\section*{Optimal scaling of a trial function}

\paragraph{Conventions.}
The vector $\mathbf{x}\in\mathbf{R}^n$ collects the Cartesian coordinates of all particles, and $m_i>0$ is the mass belonging to $x_i$. The potential is homogeneous of degree $k\neq0$:
\begin{equation}
H=-\sum_{i=1}^{n}\frac{\hbar^2}{2m_i}\frac{\partial^2}{\partial x_i^2}+U(\mathbf{x}),
\qquad U(s\mathbf{x})=s^kU(\mathbf{x})\quad(s>0).
\end{equation}
A trial function $\psi$ is normalised to 1 and has finite mean kinetic and potential energies
\begin{equation}
T=\sum_i\frac{\hbar^2}{2m_i}\int\left|\frac{\partial\psi}{\partial x_i}\right|^2d^nx>0,
\qquad V=\int U|\psi|^2\,d^nx .
\end{equation}
Variational principle: if $H$ is self-adjoint and bounded below, with ground-state energy $E_0$, then $T+V\ge E_0$. A star marks a value at the optimal scale.

\subsection*{Problem 1. Energy of a scaled function}
Normalise $\psi(\lambda\mathbf{x})$ for $\lambda>0$ and express its mean energy through $T$ and $V$.

\paragraph{Solution.}
Put $\mathbf{y}=\lambda\mathbf{x}$, so that $d^nx=\lambda^{-n}d^ny$. The normalised function is
\begin{equation}
\psi_\lambda(\mathbf{x})=\lambda^{n/2}\psi(\lambda\mathbf{x}),
\end{equation}
and $\lambda>1$ compresses it. Each derivative brings a factor $\lambda$, hence $T_\lambda=\lambda^2T$. Homogeneity gives $U(\mathbf{y}/\lambda)=\lambda^{-k}U(\mathbf{y})$, hence $V_\lambda=\lambda^{-k}V$. Therefore
\begin{equation}\label{eq:scale}
E(\lambda)=\lambda^2T+\lambda^{-k}V .
\end{equation}
The two integrals at $\lambda=1$ fix the energy of the whole family.

\subsection*{Problem 2. The optimum and the virial relation}
(a) Minimise $E(\lambda)$ for $k>-2$ and $kV>0$. (b) Find what follows if $\psi$ is an eigenfunction of $H$ and $\partial_\lambda\psi_\lambda$ is square integrable with finite kinetic and potential integrals. (c) Treat $k<-2$ with $V<0$.

\paragraph{Solution.}
(a) Differentiate Eq.~(\ref{eq:scale}):
\begin{equation}\label{eq:slope}
\lambda\frac{dE}{d\lambda}=2T_\lambda-kV_\lambda
=\lambda^{-k}\left(2T\lambda^{k+2}-kV\right).
\end{equation}
For $k>-2$ the bracket rises monotonically from $-kV<0$ to $+\infty$. Its single zero is thus the global minimum of $E(\lambda)$, and there
\begin{equation}\label{eq:virial}
2T_*=kV_* .
\end{equation}
Solving for $\lambda$ and inserting $V_*=2T_*/k$ gives
\begin{equation}\label{eq:opt}
\lambda_*=\left(\frac{kV}{2T}\right)^{1/(k+2)},
\qquad E_*=\frac{k+2}{k}\,T\lambda_*^2\ \ge\ E_0 .
\end{equation}

(b) Let $H\psi=\epsilon\psi$. The norm of $\psi_\lambda$ is independent of $\lambda$, so at $\lambda=1$
\begin{equation}
\frac{dE}{d\lambda}=2\,\mathrm{Re}\,\langle\partial_\lambda\psi_\lambda|H|\psi\rangle
=\epsilon\,\frac{d}{d\lambda}\langle\psi_\lambda|\psi_\lambda\rangle=0 .
\end{equation}
Equation~(\ref{eq:slope}) then yields the virial theorem $2T=kV$. Under the premises of (a), such an eigenfunction has $\lambda_*=1$.

(c) Now $-k>2$, so the negative term $\lambda^{-k}V$ outgrows $\lambda^2T$ and $E\to-\infty$ as $\lambda\to\infty$. The energy is unbounded below, and there is no ground state.

\subsection*{Problem 3. Coulomb systems}
Point charges interact through $1/r$ potentials; at most one is held fixed, at the origin. For a trial function with $V<0$, find $\lambda_*$, $E_*$ and the energy gained by scaling.

\paragraph{Solution.}
Under $\mathbf{x}\to s\mathbf{x}$ every distance is multiplied by $s$, so $k=-1$. Complete the square:
\begin{equation}
E(\lambda)=\lambda^2T+\lambda V=T\left(\lambda+\frac{V}{2T}\right)^2-\frac{V^2}{4T}.
\end{equation}
Hence
\begin{equation}\label{eq:coulomb}
\lambda_*=-\frac{V}{2T},\qquad E_*=-\frac{V^2}{4T},
\qquad T_*=-E_*,\qquad V_*=2E_* .
\end{equation}
The gain over the unscaled function is
\begin{equation}
E(1)-E_*=\frac{(2T+V)^2}{4T},
\end{equation}
which is positive unless $\psi$ already obeys the virial relation. Since $V_\lambda^2/T_\lambda=V^2/T$, the bound $E_*$ depends on the shape of $\psi$ and not on its initial size.

\subsection*{Problem 4. A Gaussian in the linear well}
A particle of mass $m$ moves on a line in $U=g|x|$, $g>0$. Find the best Gaussian bound and compare it with $E_0$.

\paragraph{Solution.}
Measure lengths in $(\hbar^2/mg)^{1/3}$ and energies in $(\hbar^2g^2/m)^{1/3}$. Then $H=-\frac12\,d^2/dx^2+|x|$ and $k=1$. For $\psi=\pi^{-1/4}e^{-x^2/2}$,
\begin{equation}
T=\frac12\int_{-\infty}^{\infty}x^2\psi^2\,dx=\frac14,
\qquad V=2\int_0^\infty x\,\psi^2\,dx=\frac1{\sqrt\pi}.
\end{equation}
Equation~(\ref{eq:opt}) gives
\begin{equation}
\lambda_*=\left(\frac{2}{\sqrt\pi}\right)^{1/3},
\qquad E_*=\frac34\left(\frac4\pi\right)^{1/3}=0.813.
\end{equation}

For $x>0$, the substitution $z=2^{1/3}(x-E)$ turns the Schr\"odinger equation into Airy's equation $d^2\psi/dz^2=z\psi$, whose decaying solution is $\mathrm{Ai}(z)$. The ground state of a symmetric one-dimensional well is even, so $\psi'(0)=0$, that is, $\mathrm{Ai}'(-2^{1/3}E)=0$. The zero of $\mathrm{Ai}'$ nearest the origin lies at $-z_1$ with $z_1=1.0188$. Thus
\begin{equation}
E_0=2^{-1/3}z_1=0.809.
\end{equation}
The Gaussian bound lies 0.53\,\% above $E_0$.

\subsection*{Problem 5. Trial shapes for a two-dimensional exciton}
An electron and a hole move in a plane, in isotropic parabolic bands with masses $m_e$ and $m_h$. They attract each other through $-C/r$, where $r$ is their distance and $C=e^2/(4\pi\varepsilon_0\kappa)$ in SI units. The constant $\kappa$ is the relative permittivity of a uniform surrounding medium; the sheet itself does not screen. Energy zero is the separated pair at rest. Optimise the scale of $\phi_p\propto\exp(-r^p/2)$, $p>0$, and evaluate $p=1$ and $p=2$.

\paragraph{Solution.}
With total momentum $\mathbf{P}$, relative momentum $\mathbf{q}$ and reduced mass $\mu=m_em_h/(m_e+m_h)$, the kinetic energy is $P^2/[2(m_e+m_h)]+q^2/(2\mu)$. Take $\mathbf{P}=0$ and use the units
\begin{equation}\label{eq:units}
a_X=\frac{\hbar^2}{\mu C},\qquad E_X=\frac{C}{a_X}=\frac{\mu C^2}{\hbar^2}.
\end{equation}
The relative motion then has
\begin{equation}\label{eq:exciton}
H=-\frac12\nabla^2-\frac1r ,\qquad d^2r=r\,dr\,d\theta .
\end{equation}
The substitution $u=r^p$ gives, for $s>0$,
\begin{equation}
\int_0^\infty r^{s-1}e^{-r^p}dr=\frac1p\,\Gamma\!\left(\frac sp\right).
\end{equation}
Write $\phi_p=A_p\,e^{-r^p/2}$. The case $s=2$ fixes $A_p^2=p/[2\pi\Gamma(2/p)]$. Since $\phi_p'=-\frac p2r^{p-1}\phi_p$, the kinetic integral needs $s=2p$; the potential integral needs $s=1$:
\begin{equation}
T=\frac{p^2}{8\,\Gamma(2/p)},\qquad V=-\frac{\Gamma(1/p)}{\Gamma(2/p)}.
\end{equation}
By Eq.~(\ref{eq:coulomb}),
\begin{equation}\label{eq:family}
\lambda_*=\frac{4\,\Gamma(1/p)}{p^2},
\qquad E_*=-\frac{2\,\Gamma(1/p)^2}{p^2\,\Gamma(2/p)} .
\end{equation}
The mean distance ($s=3$) and the probability density at contact are
\begin{equation}
\langle r\rangle_*=\frac{\Gamma(3/p)}{\lambda_*\Gamma(2/p)},
\qquad |\psi_*(0)|^2=\lambda_*^2A_p^2 .
\end{equation}
With $\Gamma(1/2)=\sqrt\pi$ the two cases are:
\begin{center}
\begin{tabular}{lccccc}
\hline
shape & $\lambda_*$ & $\psi_*$ & $E_*$ & $\langle r\rangle_*$ & $|\psi_*(0)|^2$\\
\hline
exponential, $p=1$ & $4$ & $\sqrt{8/\pi}\,e^{-2r}$ & $-2$ & $1/2$ & $8/\pi$\\
Gaussian, $p=2$ & $\sqrt\pi$ & $e^{-\pi r^2/2}$ & $-\pi/2$ & $1/2$ & $1$\\
\hline
\end{tabular}
\end{center}
The mean distances agree, but the exponential gives the lower energy.

\subsection*{Problem 6. The best shape}
Show that the scaled exponential is the ground state of Eq.~(\ref{eq:exciton}). Admit normalised functions that are bounded, continuous and piecewise smooth, with finite $T$ and with $r|\psi|^2\to0$ at infinity. Then decide whether the virial relation implies an eigenfunction.

\paragraph{Solution.}
Let $\hat{\mathbf{r}}$ be the radial unit vector. Expand a non-negative integral:
\begin{equation}
\frac12\int\left|\nabla\psi+2\hat{\mathbf{r}}\psi\right|^2d^2r
=T+2+\int\frac{\partial|\psi|^2}{\partial r}\,r\,dr\,d\theta .
\end{equation}
Integrate the last term by parts in $r$. The boundary terms $r|\psi|^2$ vanish at both ends, leaving $-\int|\psi|^2\,dr\,d\theta=-\langle1/r\rangle=V$. Hence
\begin{equation}
T+V=-2+\frac12\int\left|\nabla\psi+2\hat{\mathbf{r}}\psi\right|^2d^2r\ \ge\ -2 .
\end{equation}
Equality requires $\nabla\psi=-2\hat{\mathbf{r}}\psi$, that is, $\psi\propto e^{-2r}$. This is the scaled exponential, so $E_0=-2$. The scaled Gaussian recovers the fraction $\pi/4$ of the binding energy $-E_0$, or 78.5\,\%, and the fraction $\pi/8$ of the contact density.

The plot below shows the mean energy of the trial functions $\phi_p\propto\exp(-r^p/2)$ against $p$, both unscaled ($\lambda=1$) and at the optimal scale of Eq.~(\ref{eq:family}). The gap between the two curves is the gain from scaling, and the remaining distance to $E_0=-2$ is the error of the shape. That error vanishes only for the exponential, $p=1$, while the scaled Gaussian, $p=2$, stays at $-\pi/2$.

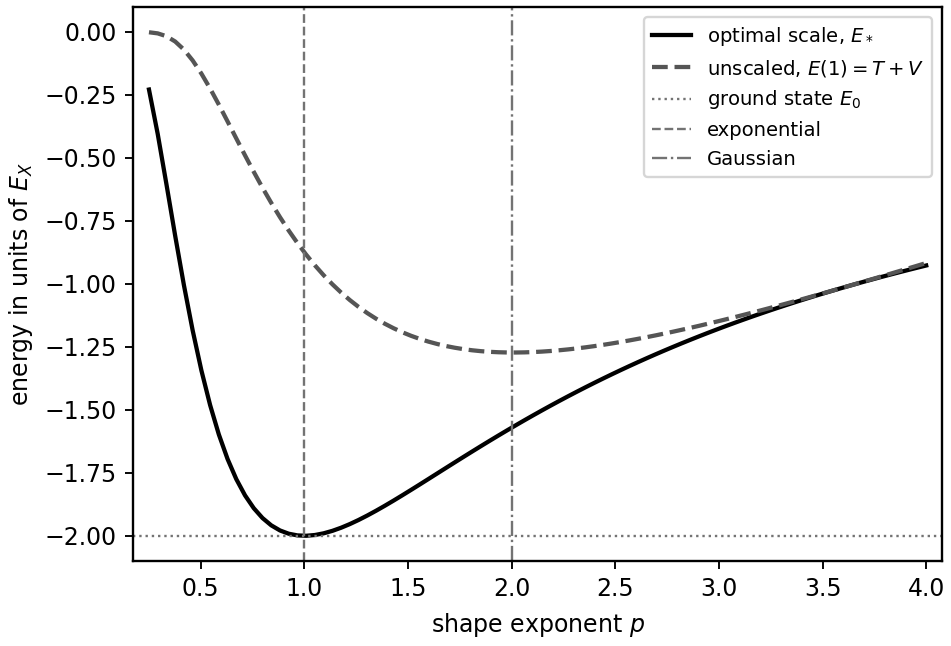

The scaled Gaussian obeys Eq.~(\ref{eq:virial}), with $T_*=\pi/2$ and $V_*=-\pi$. Yet the radial Laplacian $\partial_r^2+r^{-1}\partial_r$ gives
\begin{equation}
H\,e^{-\pi r^2/2}=\left(\pi-\frac{\pi^2r^2}{2}-\frac1r\right)e^{-\pi r^2/2},
\end{equation}
and the bracket is not constant. The virial relation therefore does not imply an eigenfunction.

\subsection*{Problem 7. An unscreened model of the exciton in monolayer MoS$_2$}
Represent the monolayer by the sheet of Problem 5, with assumed masses $m_e=0.5\,m_0$ and $m_h=0.5\,m_0$, where $m_0$ is the free-electron mass. Find the binding energies and the mean distance for the bare attraction, $\kappa=1$, and for a surrounding medium with an assumed $\kappa=5$. As a necessary premise of the continuum description, require that $\langle r\rangle$ exceed an assumed lattice period $d=0.3$ nm, and test this premise. The results belong to the model, not to the material.

\paragraph{Solution.}
The reduced mass is $\mu=0.25\,m_0$. Restore the units of Eq.~(\ref{eq:units}) in Eq.~(\ref{eq:family}). The ground-state binding energy $E_b$, its Gaussian lower bound $E_b^{G}$ and the mean distance are
\begin{equation}
E_b=2E_X=\frac{2\mu e^4}{(4\pi\varepsilon_0\kappa\hbar)^2},
\qquad E_b^{G}=\frac\pi2E_X,
\qquad \langle r\rangle=\frac{a_X}{2}=\frac{2\pi\varepsilon_0\kappa\hbar^2}{\mu e^2}.
\end{equation}
By Eq.~(\ref{eq:coulomb}), the ground state has $T_*=E_b$ and $V_*=-2E_b$.
\begin{center}
\begin{tabular}{lcc}
\hline
 & $\kappa=1$ & $\kappa=5$\\
\hline
$a_X$ (nm) & 0.212 & 1.06\\
$E_X$ (eV) & 6.80 & 0.272\\
$E_b^{G}$, scaled Gaussian (eV) & 10.7 & 0.427\\
$E_b$, scaled exponential (eV) & 13.6 & 0.544\\
$\langle r\rangle$, either shape (nm) & 0.106 & 0.529\\
\hline
\end{tabular}
\end{center}
Energies scale as $\mu/\kappa^2$ and lengths as $\kappa/\mu$, so the ratio $E_b^{G}/E_b=\pi/4$ is independent of the assumed parameters.

The condition $\langle r\rangle>d$ reads
\begin{equation}
\kappa>\frac{\mu e^2d}{2\pi\varepsilon_0\hbar^2}=2.83.
\end{equation}
At $\kappa=1$ the pair is smaller than the lattice period, so the eigenvalue $-13.6$ eV of the continuum Hamiltonian lies outside the stated premise. At $\kappa=5$ the condition is met, with $\langle r\rangle/d=1.8$. There the scaled Gaussian guarantees a binding energy of at least 0.427 eV, and the scaled exponential gives the model's ground state, bound by 0.544 eV.